**The result.** For $\lambda\to\infty$ at fixed spectral shape, with $\mu^*=0$,

$$k_BT_c\to c_\infty\,\hbar\sqrt G,\qquad G=\lambda\langle\omega^2\rangle=2\int_0^\infty\Omega\,\alpha^2F(\Omega)\,d\Omega ,$$

and $c_\infty\hbar\sqrt G$ bounds $k_BT_c$ from above at fixed $G$.

**Margin 1: which matrix?** Take the isotropic Eliashberg equations with a constant density of states and an infinite band. Let $\nu=2\pi k_BT/\hbar$, $s_m=\mathrm{sgn}(2m+1)$ and

$$\lambda(l)=\int_0^\infty\frac{2\Omega\,\alpha^2F}{\Omega^2+l^2\nu^2}\,d\Omega,\qquad \lambda(0)=\lambda .$$

At $T_c$ they read

$$Z_n|2n+1|=|2n+1|+\sum_m\lambda(n-m)s_ns_m,\qquad Z_n\Delta_n=\sum_m\lambda(n-m)\frac{\Delta_m}{|2m+1|}.$$

For $\Delta_{-n-1}=\Delta_n$ and $u_n=\Delta_n/(2n+1)$, $n\ge0$, this becomes $Ku=0$ with

$$K_{nm}=\lambda(n-m)+\lambda(n+m+1)-\delta_{nm}\Big[2n+1+\lambda(0)+2\sum_{l=1}^n\lambda(l)\Big].$$

On the diagonal $\lambda(0)$ cancels, so its divergence does no harm. Keep $n<N$; $T_N$ is the highest temperature at which the top eigenvalue of $K$ vanishes, and $T_c=\lim T_N$.

**Margin 2: the smallest model.** Take $N=1$ and one mode $\Omega$, so $G=\lambda\Omega^2$. The condition is $\lambda(1)=1$, hence for $\lambda>1$

$$k_BT_1=\frac{\hbar\Omega}{2\pi}\sqrt{\lambda-1}<\frac{\hbar\sqrt G}{2\pi}.$$

Limit and bound are both visible, with $c_1=1/(2\pi)=$ 0.159.

**Margin 3: two frequencies.** As $T_N\ge T_1$ (principal blocks interlace), $\nu/\Omega\to\infty$ when $\lambda\to\infty$. Then $\lambda(l)\to a/l^2$ with $a=G/\nu^2$, and $\det K=0$ for $N=2$ gives

$$(a-1)\Big(2a-\frac a9+3\Big)+\Big(\frac{5a}{4}\Big)^2=0,\qquad a_2=\frac{-\frac59+\sqrt{\big(\frac59\big)^2+3\,\beta}}{\beta},\quad \beta=2-\frac19+\Big(\frac54\Big)^2.$$

So $c_2=1/(2\pi\sqrt{a_2})=$ 0.180. Numerical diagonalisation gives 0.1827 for $N=$ 32 and 0.1827 for $N=$ 64.

**Margin 4: why a bound, despite the negative diagonal?** At $T_N$, $u$ is the positive Perron vector of $D^{-1}B$, where $D$ is the diagonal matrix of the square brackets and $B=K+D$. Applied to a step vector ($1$ for $m\le k$, else $0$), $B$ gives entries that change from $n$ to $n+1$ by $\lambda(n+k+2)-\lambda(n-k)\le0$. Since $D_{nn}$ grows with $n$, iteration keeps vectors nonincreasing, and so $u$ is nonincreasing. The coefficient of $\lambda(l)$ in $u^TKu$ is therefore

$$Q_l=\sum_{n+m=l-1}u_nu_m+2\sum_n(u_n-u_{n+l})u_{n+l}\ge0,\qquad Q_1>0.$$

Replacing $\lambda(l)$ by the larger $a/l^2$ makes $u^TKu$ positive. In that limit $K=aC-D_0$, with $D_0=\mathrm{diag}(2n+1)$, and its top eigenvalue is positive only if $a>a_N$, where $1/a_N$ is the largest eigenvalue of $D_0^{-1}C$. Hence $k_BT_N<c_N\hbar\sqrt G$ with $c_N=1/(2\pi\sqrt{a_N})$.

The $c_N$ do not decrease with $N$, and the row sums of $C$ are at most $\pi^2/3$, so $c_\infty$ exists. Since $T_N\le T_c\le c_\infty\hbar\sqrt G/k_B$, the limit follows too.

Both curves climb towards their own horizontal line, $c_1$ or $c_2$, and stay below it. They show $k_BT_N/(\hbar\sqrt G)$ against $\lambda$ for a single mode with $\mu^*=0$, keeping one or two Matsubara frequencies; in these units the mode energy $\hbar\Omega$ drops out.

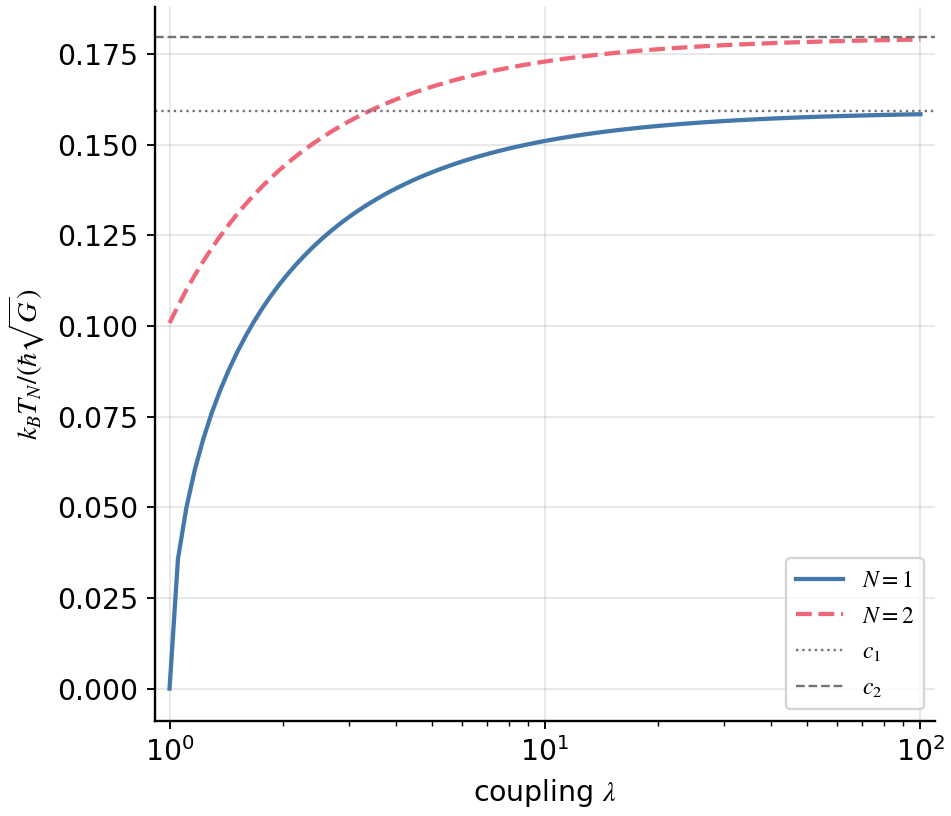

**Margin 5: numbers.** A one-mode model of atomic metallic hydrogen has assumed $\hbar\Omega=$ 150 meV and assumed $\lambda=$ 2.5.

| $N$ | $T_N$ (K) | $c_N\hbar\sqrt G/k_B$ (K) |
|---|---|---|
| 1 | 339 | 438 |
| 2 | 417 | 494 |

With the coefficient from $N=$ 64, the ceiling is 503 K.

**Margin 6: where $f_1$ gets its root.** For one mode write $T_c=f_1T_M$, with $k_BT_M=(\hbar\Omega/p)\,e^{-q(1+\lambda)/\lambda}$ and constants $p,q>0$. $T_M$ saturates as $\lambda\to\infty$, so $f_1\to c_\infty\,p\,e^{q}\sqrt\lambda$.